Dear colleague,

When citrate holds the nickel in your stirred bath, the limiting current depends on how fast the complex lets go of the metal as well as on how fast nickel diffuses. The eight problems below build the formula for that current and then put a model of your bath into it. The premises are these. Free Ni(II) is reduced at the cathode and the complex is not. An excess of inert salt leaves diffusion as the means of transport. The stirred solution is uniform and at chemical equilibrium beyond a stagnant layer of thickness $\delta$, and the state is steady.

The coordinate $x$ runs from the cathode, $x=0$, to the edge of the layer, $x=\delta$. The flux $J$ and the current density $i=nFJ$ are counted positive for nickel moving to the cathode, with $n=2$ for Ni(II) and $F$ the Faraday constant. A prime denotes $d/dx$.

\subsection*{Problem 1. From the complex to a first-order scheme}

The complex NiL dissociates with rate constant $k_d$ and forms again with rate constant $k_a$,
\begin{equation}
\mathrm{NiL}\;\rightleftharpoons\;\mathrm{Ni^{2+}}+\mathrm{L},
\end{equation}
where L stands for free citrate, its charge left out. All three species have the same diffusivity $D$. Write the transport equations and boundary conditions for a large excess of free ligand, and bound the change of ligand concentration across the layer.

\textbf{Solution.} Let $A$, $B$ and $\ell$ be the concentrations of NiL, free Ni(II) and free ligand. The net dissociation rate per volume is $k_dA-k_a\ell B$. In the steady state diffusion balances it:
\begin{equation}
DA''=k_dA-k_a\ell B,\qquad D\ell''=-(k_dA-k_a\ell B).
\end{equation}
The sum gives $(A+\ell)''=0$. Neither NiL nor L passes through the cathode surface, so $(A+\ell)'=0$ at $x=0$, and $A+\ell$ is uniform. With the subscript $b$ for the stirred solution,
\begin{equation}
\ell(x)-\ell_b=A_b-A(x)\le A_b. \label{eq:lig}
\end{equation}
The relative rise of the ligand concentration is therefore at most $A_b/\ell_b$. For $A_b\ll\ell_b$ I set $\ell=\ell_b$ and define
\begin{equation}
k_f=k_d,\qquad k_b=k_a\ell_b,\qquad K=\frac{k_f}{k_b}.
\end{equation}
The scheme is now first order, with inactive $A$ turning into active $B$:
\begin{equation}
DA''=k_fA-k_bB,\qquad DB''=-k_fA+k_bB. \label{eq:ab}
\end{equation}
At the edge of the layer the total nickel concentration is $c$ and the reaction is at equilibrium, $k_fA_b=k_bB_b$, so
\begin{equation}
A_b=\frac{c}{1+K},\qquad B_b=\frac{Kc}{1+K}. \label{eq:bulk}
\end{equation}
At the cathode $A'(0)=0$ and $DB'(0)=J$. The surface concentration of free nickel, $B(0)=b_0$, is set by the electrode potential.

\subsection*{Problem 2. The total nickel concentration}

Find $S=A+B$ throughout the layer in terms of $J$.

\textbf{Solution.} Adding the two equations in \eqref{eq:ab} removes the reaction, which turns one form of nickel into the other and leaves their sum alone. Hence $S''=0$ and $S$ is linear. Its slope follows from the cathode conditions, $DS'(0)=DA'(0)+DB'(0)=J$, and its value at the edge is $c$. Therefore
\begin{equation}
S(x)=c-\frac{J}{D}(\delta-x),\qquad S(0)=c-\frac{J\delta}{D}. \label{eq:S}
\end{equation}
Since $S(0)$ cannot be negative, $J\le Dc/\delta$ whatever the rate constants are. At a given flux the total profile is the same for a fast and for a slow complex. The chemistry enters through the split of $S(0)$ between the two forms.

\subsection*{Problem 3. The departure from equilibrium}

Let $u=k_fA-k_bB$ be the net dissociation rate per volume. Find $u(x)$ in terms of $J$.

\textbf{Solution.} Multiply the first equation in \eqref{eq:ab} by $k_f$, the second by $k_b$, and subtract:
\begin{equation}
Du''=(k_f+k_b)\,u,\qquad\text{or}\qquad u''=\frac{u}{m^2},\qquad m=\sqrt{\frac{D}{k_f+k_b}}.
\end{equation}
The length $m$ is the distance over which a departure from equilibrium decays. Equilibrium at the edge means $u(\delta)=0$, which selects
\begin{equation}
u(x)=u(0)\,\frac{\sinh[(\delta-x)/m]}{\sinh(\delta/m)}. \label{eq:u}
\end{equation}
The amplitude comes from the slope at the cathode. The definition of $u$ gives $u'(0)=k_fA'(0)-k_bB'(0)=-k_bJ/D$, while \eqref{eq:u} gives $u'(0)=-[u(0)/m]\coth(\delta/m)$. Equating the two,
\begin{equation}
u(0)=\frac{k_b\,m\,J}{D}\tanh\frac{\delta}{m}. \label{eq:u0}
\end{equation}
A cathodic current, $J>0$, thus goes with net dissociation, $u>0$, everywhere inside the layer. Drawing free nickel out at the surface pulls the reaction forward.

\subsection*{Problem 4. The limiting current}

Combine the two profiles. Find $J$ for a given $b_0$, and from it the largest current density.

\textbf{Solution.} At the cathode $A(0)=S(0)-b_0$, so
\begin{equation}
u(0)=k_f[S(0)-b_0]-k_bb_0=k_fS(0)-(k_f+k_b)\,b_0.
\end{equation}
Insert $S(0)$ from \eqref{eq:S} and $u(0)$ from \eqref{eq:u0}, then divide by $k_f$:
\begin{equation}
c-\frac{J\delta}{D}-\left(1+\frac1K\right)b_0=\frac{m}{K}\,\frac{J}{D}\tanh\frac{\delta}{m}.
\end{equation}
Solving for the flux,
\begin{equation}
J=\frac{D\left[c-(1+1/K)\,b_0\right]}{\delta+(m/K)\tanh(\delta/m)}. \label{eq:J}
\end{equation}
The flux vanishes at $b_0=B_b$ and grows linearly as $b_0$ falls. A concentration cannot be negative, so the largest flux belongs to $b_0=0$. The limiting current density is
\begin{equation}
i_L=\frac{nFDc}{\delta+\dfrac{m}{K}\tanh\dfrac{\delta}{m}}. \label{eq:iL}
\end{equation}
Below the limit, \eqref{eq:J} and \eqref{eq:bulk} give $i/i_L=1-b_0/B_b$.

The profiles behind \eqref{eq:iL} must be admissible, so let me check their signs. From the definitions of $S$ and $u$,
\begin{equation}
A=\frac{k_bS+u}{k_f+k_b},\qquad B=\frac{k_fS-u}{k_f+k_b}.
\end{equation}
Both $S$ and $u$ are non-negative, hence so is $A$. The function $u-k_fS$ is convex, because $u''\ge0$ and $S$ is linear. It is zero at the cathode when $b_0=0$ and equals $-k_fc$ at the edge. A convex function lies on or below its chord, so $u-k_fS\le0$ and $B\ge0$ throughout the layer.

In the denominator of \eqref{eq:iL}, $\delta$ is the path that all nickel has to cross. The second term is an added length that stands for the slow release of nickel from the complex.

\subsection*{Problem 5. Where the deposited nickel is set free}

Part of the nickel that reaches the cathode enters the layer as free ion, and the rest is released inside the layer. Find the released share $\varphi$.

\textbf{Solution.} The amount released per area and time is the integral of $u$. From \eqref{eq:u},
\begin{equation}
\int_0^\delta u\,dx=u(0)\,m\,\frac{\cosh(\delta/m)-1}{\sinh(\delta/m)}.
\end{equation}
Insert \eqref{eq:u0} and use $k_bm^2/D=k_b/(k_f+k_b)=1/(1+K)$. Division by $J$ gives
\begin{equation}
\varphi=\frac{1}{1+K}\left[1-\frac{1}{\cosh(\delta/m)}\right]. \label{eq:phi}
\end{equation}
For $\delta\gg m$ the share tends to $1/(1+K)$, which by \eqref{eq:bulk} is the fraction of nickel bound in the stirred solution. For $\delta\ll m$ it tends to zero, because the nickel crosses the layer before the complex can respond. The share does not depend on $b_0$, so it is the same at the limiting current and below it.

\subsection*{Problem 6. The limits of the formula}

Multiply $k_f$ and $k_b$ by a common factor, so that $K$ stays fixed while $m$ changes. Between which values does $i_L$ move? What happens when $K\ll m/\delta\ll1$?

\textbf{Solution.} The rates enter through $m\tanh(\delta/m)$. With $z=\delta/m$,
\begin{equation}
\frac{d}{dm}\left(m\tanh\frac{\delta}{m}\right)=\frac{\sinh 2z-2z}{2\cosh^2z}>0, \label{eq:mono}
\end{equation}
since $\sinh 2z>2z$ for $z>0$. The expression grows from $0$ at $m\to0$ to $\delta$ at $m\to\infty$. The limiting current therefore falls steadily as the reaction slows, and
\begin{equation}
\frac{K}{1+K}\,\frac{nFDc}{\delta}<i_L<\frac{nFDc}{\delta}. \label{eq:bounds}
\end{equation}
Both bounds are diffusion currents. The upper one, $i_d=nFDc/\delta$, belongs to a fast reaction, for which all nickel counts as available. The lower one equals $nFDB_b/\delta$ and belongs to a frozen reaction, for which the ion already free in the stirred solution diffuses alone.

Between them, for $K\ll m/\delta\ll1$, the hyperbolic tangent tends to 1 and $\delta$ drops out against $m/K$. The current approaches a plateau,
\begin{equation}
i_k=\frac{nFDcK}{m}=nFcK\sqrt{D(k_f+k_b)}=nFc\sqrt{Dk_fK(1+K)}, \label{eq:ik}
\end{equation}
which does not contain $\delta$ and so does not respond to stirring. It still contains $\sqrt D$: nickel is released within a distance of order $m$ from the cathode and has to diffuse out of that zone before it is bound again. The plateau thus belongs to reaction and diffusion together.

The ligand acts through $K=k_d/(k_a\ell_b)$. As $K\ll1$ here, \eqref{eq:ik} makes $i_k$ proportional to $\ell_b^{-1/2}$ at fixed total nickel. Four times the free citrate halves the plateau current.

\subsection*{Problem 7. The nickel citrate bath}

A model bath holds 10 mol/m$^3$ of total nickel and 500 mol/m$^3$ of free citrate. Take the assumed values $D=$ 600 $\mu$m$^2$/s, $k_d=$ 0.5 s$^{-1}$ and $k_a=$ 0.05 m$^3$/(mol\,s). Compare the limiting currents at two stirring rates, for which the layer thicknesses are assumed to be 30 $\mu$m and 15 $\mu$m.

\textbf{Solution.} The rate of rebinding is $k_b=k_a\ell_b=$ 25 s$^{-1}$, so $K=$ 0.0200. By \eqref{eq:lig} the ligand concentration rises by at most 2.0 percent across the layer, which supports the first-order scheme. The decay length is $m=$ 4.85 $\mu$m, and the added length for thick layers is $m/K=$ 243 $\mu$m. Equations \eqref{eq:iL} and \eqref{eq:bounds} give these current densities in mA/cm$^2$:

\begin{center}
\begin{tabular}{lcc}
Layer thickness $\delta$ & 30 $\mu$m & 15 $\mu$m \\
\hline
Fast reaction, $i_d$ & 3.86 & 7.72 \\
Model bath, $i_L$ & 0.425 & 0.451 \\
Frozen reaction & 0.0757 & 0.151 \\
\end{tabular}
\end{center}

Halving the layer doubles both diffusion currents. The limiting current of the model bath rises by 6.2 percent. The reason is visible in the denominator of \eqref{eq:iL}: at both thicknesses $\delta$ is smaller than the added length, and the added length hardly changes when $\delta$ does. The plateau value from \eqref{eq:ik} is 0.477 mA/cm$^2$, and both limiting currents lie below it. At the thicker layer, \eqref{eq:phi} says that 97.6 percent of the deposited nickel is released inside the layer.

The curve of $i_L$ flattens near $i_k$ between the lengths $m$ and $m/K$, while both diffusion currents keep falling as $1/\delta$. All three are plotted against the layer thickness on logarithmic axes, with $c=$ 10 mol/m$^3$, $\ell_b=$ 500 mol/m$^3$, $D=$ 600 $\mu$m$^2$/s, $k_d=$ 0.5 s$^{-1}$ and $k_a=$ 0.05 m$^3$/(mol\,s) held fixed. For thin layers $i_L$ approaches the frozen-reaction current, and for thick ones it approaches $i_d$.

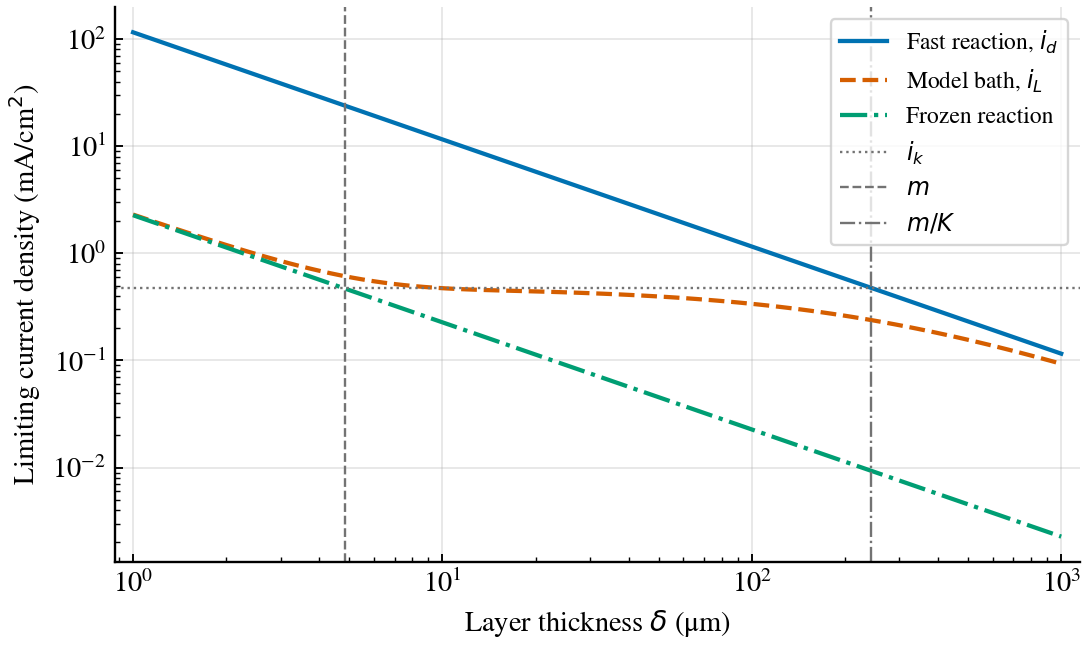

In this model, then, stronger stirring is a weak lever on the limiting current. A larger $k_d$ or less free citrate shortens the length that dominates.

\subsection*{Problem 8. Rate constants from two readings}

Keep $D$, $c$, $\ell_b$ and $K$ from Problem 7, but treat the rate constants as unknown. At one stirring rate, a bath without citrate gives a limiting current density $i_0=$ 4 mA/cm$^2$, and the bath with citrate gives $i_L=$ 0.12 mA/cm$^2$. Both readings are made up for the exercise. Layer thickness and diffusivity are taken to be the same in the two baths. Find $k_f$ and $k_b$.

\textbf{Solution.} Without citrate all nickel is free, so $i_0=nFDc/\delta$ and
\begin{equation}
\delta=\frac{nFDc}{i_0}.
\end{equation}
This gives $\delta=$ 28.9 $\mu$m. Dividing $i_0$ by \eqref{eq:iL} removes the common factors. With $z=\delta/m$,
\begin{equation}
\frac{i_0}{i_L}=1+\frac{\tanh z}{Kz},\qquad\text{or}\qquad\frac{\tanh z}{z}=K\left(\frac{i_0}{i_L}-1\right). \label{eq:inv}
\end{equation}
By \eqref{eq:mono} the left side falls steadily from 1 to 0 as $z$ grows. There is one solution when the right side lies between 0 and 1, and none otherwise. That condition is the same as \eqref{eq:bounds}, so a pair of readings outside it contradicts the premises.

Here the right side is 0.647, and the root is $z=$ 1.35. Hence $m=\delta/z=$ 21.4 $\mu$m. The sum of the rate constants is $k_f+k_b=D/m^2$, and $K$ divides it:
\begin{equation}
k_f=\frac{K}{1+K}\,\frac{D}{m^2},\qquad k_b=\frac{1}{1+K}\,\frac{D}{m^2}.
\end{equation}
The results are $k_f=$ 0.0257 s$^{-1}$ and $k_b=$ 1.28 s$^{-1}$.

The finite thickness of the layer matters for this answer. Setting $\tanh z=1$ in \eqref{eq:inv} would raise the inferred $z$ by the factor $1/\tanh z$, taken at the true root, and both rate constants by the factor $1/\tanh^2z$. The latter is 1.31 here, and the shortcut would give $k_f=$ 0.0336 s$^{-1}$. With the full solution, \eqref{eq:phi} puts the share of nickel released inside the layer at 50.5 percent, against 97.6 percent in the faster bath of Problem 7.